# How a magnetic gradient lets an electric field turn one spin

**Lecturer:** Conventions first. The electron has charge $-e$ with $e>0$, $h$ is Planck's constant and $\hbar=h/2\pi$. The quantum-well layer has growth direction $x$ and lies at $x=0$. The static field $B_0>0$ points along $z$, and the gate field $E_0\cos\omega t$ points along $y$. The dot is harmonic along $y$ with angular frequency $\omega_{\rm orb}$ and mass $m$. Motion along $x$ and $z$ is frozen, and a single valley state is kept. Near the dot the magnetic field is

$$\mathbf B=(b\,y,\;b\,x,\;B_0),\qquad b>0 .$$

**Student:** Can a magnet produce that? You could be inventing a convenient field.

**Lecturer:** Its divergence is $\partial_x(by)+\partial_y(bx)=0$. The $z$ component of its curl is $\partial_x(bx)-\partial_y(by)=b-b=0$, and the other two components vanish because nothing depends on $z$ and $B_0$ is uniform. So it obeys the magnetostatic equations outside the magnet. In the layer $x=0$ it leaves a transverse component $B_x=by$. With $g>0$ the Hamiltonian is

$$H=\frac{p^2}{2m}+\frac{m\omega_{\rm orb}^2y^2}{2}+eE_0y\cos\omega t+\frac{g\mu_B}{2}\left(B_0\sigma_z+b\,y\,\sigma_x\right).$$

**Student:** The electric term contains no Pauli matrix. It cannot flip a spin.

**Lecturer:** Not by itself. It moves the electron, and the last term converts position into transverse field. We take those two steps separately.

## Problem 1: How far does the electron move?

*Leave out the gradient. Find the steady oscillation $y_c(t)$ of a classical electron in the dot for $\omega<\omega_{\rm orb}$.*

**Lecturer:** The potential energy $eE_0y\cos\omega t$ gives the force $-eE_0\cos\omega t$, so

$$m\ddot y_c+m\omega_{\rm orb}^2y_c=-eE_0\cos\omega t .$$

Insert $y_c=-Y\cos\omega t$. The left side becomes $-m(\omega_{\rm orb}^2-\omega^2)Y\cos\omega t$, hence

$$Y=\frac{eE_0}{m(\omega_{\rm orb}^2-\omega^2)} .$$

**Student:** Why the minus sign in $y_c$?

**Lecturer:** The charge is negative, and below the orbital frequency the displacement follows the force. The electron therefore moves against the field. The sign will set the phase of the spin rotation and leave its rate unchanged.

## Problem 2: Does the quantum electron follow that path?

*Show that the orbital ground-state packet, carried along $y_c(t)$, solves the Schrödinger equation without the spin terms.*

**Student:** I object to the classical path. The electron is a wave packet, and the drive could stretch it or excite it.

**Lecturer:** Let $\varphi_0$ be the oscillator ground state, a Gaussian proportional to $\exp(-m\omega_{\rm orb}y^2/2\hbar)$. Try

$$\psi(y,t)=\varphi_0(y-y_c)\,\exp\!\left\{\frac{i}{\hbar}\left[m\dot y_c(y-y_c)+S(t)\right]-\frac{i\omega_{\rm orb}t}{2}\right\},$$

$$\dot S=\frac{m\dot y_c^2}{2}-\frac{m\omega_{\rm orb}^2y_c^2}{2}-eE_0y_c\cos\omega t .$$

Write $\xi=y-y_c$. The time derivative gives

$$\frac{i\hbar\,\partial_t\psi}{\psi}=\frac{\hbar\omega_{\rm orb}}{2}+im\omega_{\rm orb}\dot y_c\,\xi-m\ddot y_c\,\xi+m\dot y_c^2-\dot S .$$

The kinetic term gives

$$-\frac{\hbar^2}{2m}\frac{\partial_y^2\psi}{\psi}=\frac{\hbar\omega_{\rm orb}}{2}-\frac{m\omega_{\rm orb}^2\xi^2}{2}+im\omega_{\rm orb}\dot y_c\,\xi+\frac{m\dot y_c^2}{2}.$$

Now add the potential $m\omega_{\rm orb}^2(\xi+y_c)^2/2+eE_0(\xi+y_c)\cos\omega t$. The terms in $\xi^2$ cancel. What multiplies $\xi$, apart from the imaginary term common to both sides, is $m\omega_{\rm orb}^2y_c+eE_0\cos\omega t$. By the equation of motion this equals $-m\ddot y_c$. The terms without $\xi$ agree through the definition of $\dot S$. Both sides are equal.

**Student:** So the packet keeps its shape. But it has to start on that path.

**Lecturer:** That is a premise: the electron begins in this moving packet.

## Problem 3: What field does the spin feel?

*Find the spin Hamiltonian to first order in the gradient $b$.*

**Lecturer:** Put $y=y_c+\xi$ into the gradient term:

$$\frac{g\mu_Bb}{2}\,y\,\sigma_x=\frac{g\mu_Bb}{2}\,y_c(t)\,\sigma_x+\frac{g\mu_Bb}{2}\,\xi\,\sigma_x .$$

The density $|\varphi_0(\xi)|^2$ is even, so $\xi$ has zero mean in the moving packet. The first part survives:

$$H_s=\frac{g\mu_BB_0}{2}\sigma_z-\frac{g\mu_BbY}{2}\cos\omega t\;\sigma_x .$$

**Student:** You dropped the second part because its mean is zero. It still has matrix elements to the excited orbital.

**Lecturer:** It does. With $\ell=\sqrt{\hbar/(m\omega_{\rm orb})}$, the element of $\xi$ between the ground and first excited states is $\ell/\sqrt2$. The coupling energy is therefore $g\mu_Bb\ell/(2\sqrt2)$. It is static in the moving frame and joins levels at least $\hbar(\omega_{\rm orb}-\omega)$ apart when the spin splitting is $\hbar\omega$. To first order its admixture is bounded by

$$\eta=\frac{g\mu_Bb\,\ell}{2\sqrt2\,\hbar(\omega_{\rm orb}-\omega)} .$$

We require $\eta\ll1$. The part with $y_c(t)$ is different: it oscillates at the spin splitting, so its effect accumulates from cycle to cycle.

## Problem 4: How fast does the spin turn?

*Set $\hbar\omega=g\mu_BB_0$ and find the frequency $f_R$ at which the spin populations oscillate.*

**Lecturer:** Go to the rotating frame with $U=\exp(i\omega t\sigma_z/2)$. The transformed Hamiltonian is $UH_sU^\dagger+i\hbar\dot UU^\dagger$. The last term is $-\hbar\omega\sigma_z/2$, and on resonance it cancels the static Zeeman term. The transverse matrix becomes

$$U\sigma_xU^\dagger=\sigma_x\cos\omega t-\sigma_y\sin\omega t .$$

Multiplication by $\cos\omega t$ gives

$$\frac{\sigma_x}{2}+\frac12\left(\sigma_x\cos2\omega t-\sigma_y\sin2\omega t\right).$$

The bracket averages to zero over a drive period. If the spin turns little within one period, the averaged Hamiltonian governs it:

$$\bar H=-\frac{g\mu_BbY}{4}\,\sigma_x\equiv-\frac{\hbar\Omega}{2}\,\sigma_x,\qquad \hbar\Omega=\frac{g\mu_BbY}{2}.$$

**Student:** There are now three places where a factor of two could hide. Which one belongs in the rate?

**Lecturer:** Follow the populations. A spin that starts along $-z$ is found along $+z$ with probability

$$P(t)=\sin^2\frac{\Omega t}{2}=\frac{1-\cos\Omega t}{2}.$$

One full cycle, down to up and back to down, takes $2\pi/\Omega$. Therefore

$$f_R=\frac{\Omega}{2\pi}=\frac{g\mu_BbY}{2h}.$$

The 2 in the denominator comes from the oscillating field: half of its amplitude rotates with the spin, and the other half rotates against it.

## Problem 5: Does the excited orbital tell the same story?

*Recover $\Omega$ by perturbation theory in the resting dot, through virtual excitation of the first excited orbital.*

**Student:** I would like this. In my picture the electron visits the excited orbital and flips its spin on the way. Your moving packet never mentions that.

**Lecturer:** Use your picture, then. Start in $|0,\downarrow\rangle$ and end in $|0,\uparrow\rangle$, absorbing one drive quantum $\hbar\omega=g\mu_BB_0$. The absorbing half of the electric drive has amplitude $eE_0/2$. Both the drive and the gradient contain $y$, and $|\langle1|y|0\rangle|^2=\hbar/(2m\omega_{\rm orb})$. In the resting dot $y$ connects the ground orbital to the first excited one and to no other. There are two orders of events:

- **Drive first.** The intermediate state is $|1,\downarrow\rangle$ after absorption. The energy denominator is $-\hbar(\omega_{\rm orb}-\omega)$.
- **Gradient first.** The intermediate state is $|1,\uparrow\rangle$ before absorption. The energy denominator is $-\hbar(\omega_{\rm orb}+\omega)$.

The sum is

$$T=-\frac{eE_0}{2}\,\frac{g\mu_Bb}{2}\,\frac{\hbar}{2m\omega_{\rm orb}}\left[\frac{1}{\hbar(\omega_{\rm orb}-\omega)}+\frac{1}{\hbar(\omega_{\rm orb}+\omega)}\right].$$

The bracket equals $2\omega_{\rm orb}/[\hbar(\omega_{\rm orb}^2-\omega^2)]$, so

$$T=-\frac{g\mu_Bb}{4}\,\frac{eE_0}{m(\omega_{\rm orb}^2-\omega^2)}=-\frac{g\mu_BbY}{4}.$$

This is the off-diagonal element of $\bar H$, with the same sign.

**Student:** And if I keep the first path alone?

**Lecturer:** Then you lose the second term in the bracket. As $\omega/\omega_{\rm orb}\to0$ the two terms become equal, and you would report half the rate.

## Problem 6: The rate for a stiff dot

*Write $f_R$ in terms of the gate field, and simplify it for $\omega\ll\omega_{\rm orb}$.*

**Lecturer:** Insert $Y$ into $f_R=g\mu_BbY/(2h)$:

$$f_R=\frac{g\mu_B\,b\,eE_0}{2hm(\omega_{\rm orb}^2-\omega^2)}=\frac{g\mu_B\,b\,eE_0}{2hm\omega_{\rm orb}^2}\,\frac{1}{1-\omega^2/\omega_{\rm orb}^2}.$$

For a drive frequency well below the orbital frequency the last factor tends to one:

$$\boxed{\,f_R=\frac{g\mu_B\,b\,e\,E_0}{2\,h\,m\,\omega_{\rm orb}^2}\,}$$

**Student:** The static field $B_0$ has disappeared. I would expect a stronger magnet to drive the spin harder.

**Lecturer:** $B_0$ fixes the resonance frequency through $hf=g\mu_BB_0$, with $f=\omega/2\pi$. In this limit the rate contains the gradient $b$ and no other property of the magnetic field. A change of the magnet raises the rate if it raises $b$.

**Student:** And why $h$ in one place, when the orbital frequency is angular?

**Lecturer:** $f_R$ counts cycles per second, so it carries $h$. The orbital frequency enters through the spring constant $m\omega_{\rm orb}^2$, which needs the angular frequency. With $\hbar$ in place of $h$, the same expression gives $\Omega$.

## Problem 7: A Si/SiGe dot beside a cobalt magnet

*A model dot of the Si/SiGe kind has an orbital spacing $\hbar\omega_{\rm orb}$ of 1 meV. The static field is 0.5 T and the gate field amplitude at the dot is 2000 V/m. Take an assumed mass of 0.2 $m_e$, an assumed $g$ of 2, and an assumed gradient from the cobalt magnet of 1 mT/nm. Find the Rabi frequency and test the premises.*

**Student:** Three assumed numbers. What does the answer then say about a real device?

**Lecturer:** It is the rate of this model. The cobalt enters through $b$ and the host crystal through $m$ and $g$, so another set of values goes into the same formula.

Start with the displacement in the low-frequency limit:

$$Y_0=\frac{eE_0}{m\omega_{\rm orb}^2},$$

which is 0.762 nm. The gradient turns it into an oscillating transverse field of amplitude $bY_0$, here 0.762 mT. The boxed formula gives

$$f_R=\frac{g\mu_B\,bY_0}{2h},$$

or **10.7 MHz**. A spin flip takes half a cycle, $1/(2f_R)$, which is 46.9 ns.

**Student:** The electron moves by less than the packet length $\ell$. How can such a small shift control the spin?

**Lecturer:** The length $\ell$ is 19.5 nm, so your comparison is right. But the rate depends on how the mean position changes, and Problem 2 showed that the whole packet shifts by $y_c$. The rotation then builds up over many drive periods: there are 656 of them in one spin flip.

**Student:** Now the premises. You used three small quantities.

**Lecturer:** The drive frequency is $f=g\mu_BB_0/h$, which is 14.0 GHz. The three tests are:

| Premise | Ratio | Value |
|---|---|---|
| Drive well below the orbital frequency | $\omega^2/\omega_{\rm orb}^2$ | 0.00335 |
| Spin turns little in one drive period | $f_R/f$ | 7.62 × 10⁻⁴ |
| Weak admixture of the excited orbital | $\eta$ | 8.48 × 10⁻⁴ |

All three are below one hundredth. Keeping the factor $1/(1-\omega^2/\omega_{\rm orb}^2)$ changes the rate from 10.665 MHz to 10.701 MHz.

**Student:** Suppose I squeeze the dot until its orbital spacing doubles. The levels are better separated, so surely the qubit improves.

**Lecturer:** The separation improves, and the drive weakens. At fixed $E_0$, $b$, $m$ and $g$, the boxed rate scales as $1/\omega_{\rm orb}^2$. Twice the spacing leaves a quarter of the rate, 2.67 MHz. To restore the original rate you need four times the gate field, 8000 V/m. The stiffer dot then moves through the same distance $Y_0$, and with the same gradient its spin feels the same oscillating field.

The orbital spacing $\hbar\omega_{\rm orb}$ runs along the horizontal axis, and the curves give the boxed rate for gate fields of 2000 V/m and 8000 V/m, with $m=$ 0.2 $m_e$, $g=$ 2 and $b=$ 1 mT/nm held fixed. Both curves fall as the dot gets stiffer. The lower one crosses the original rate at the original spacing, and the upper one crosses it at twice that spacing.

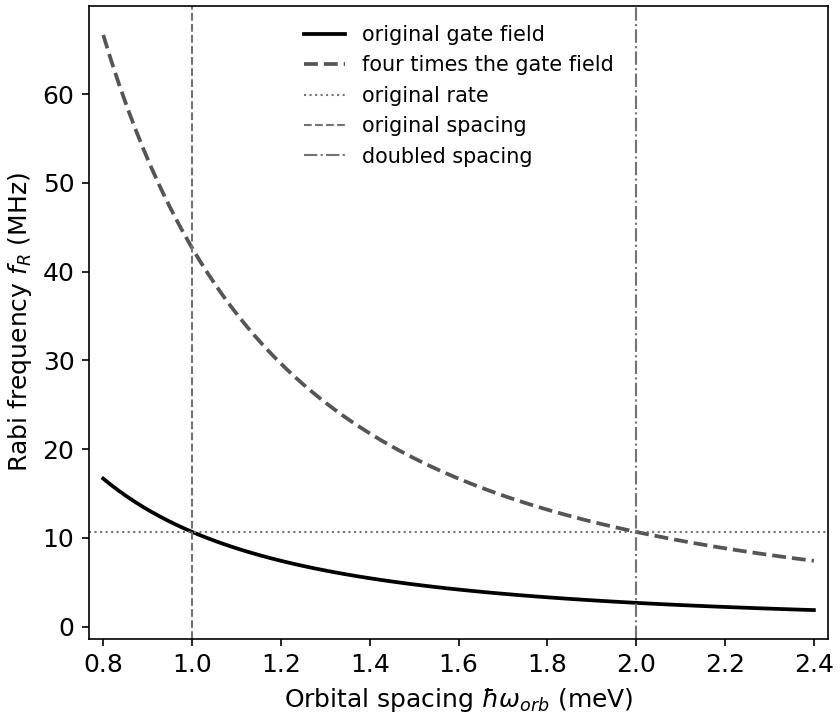

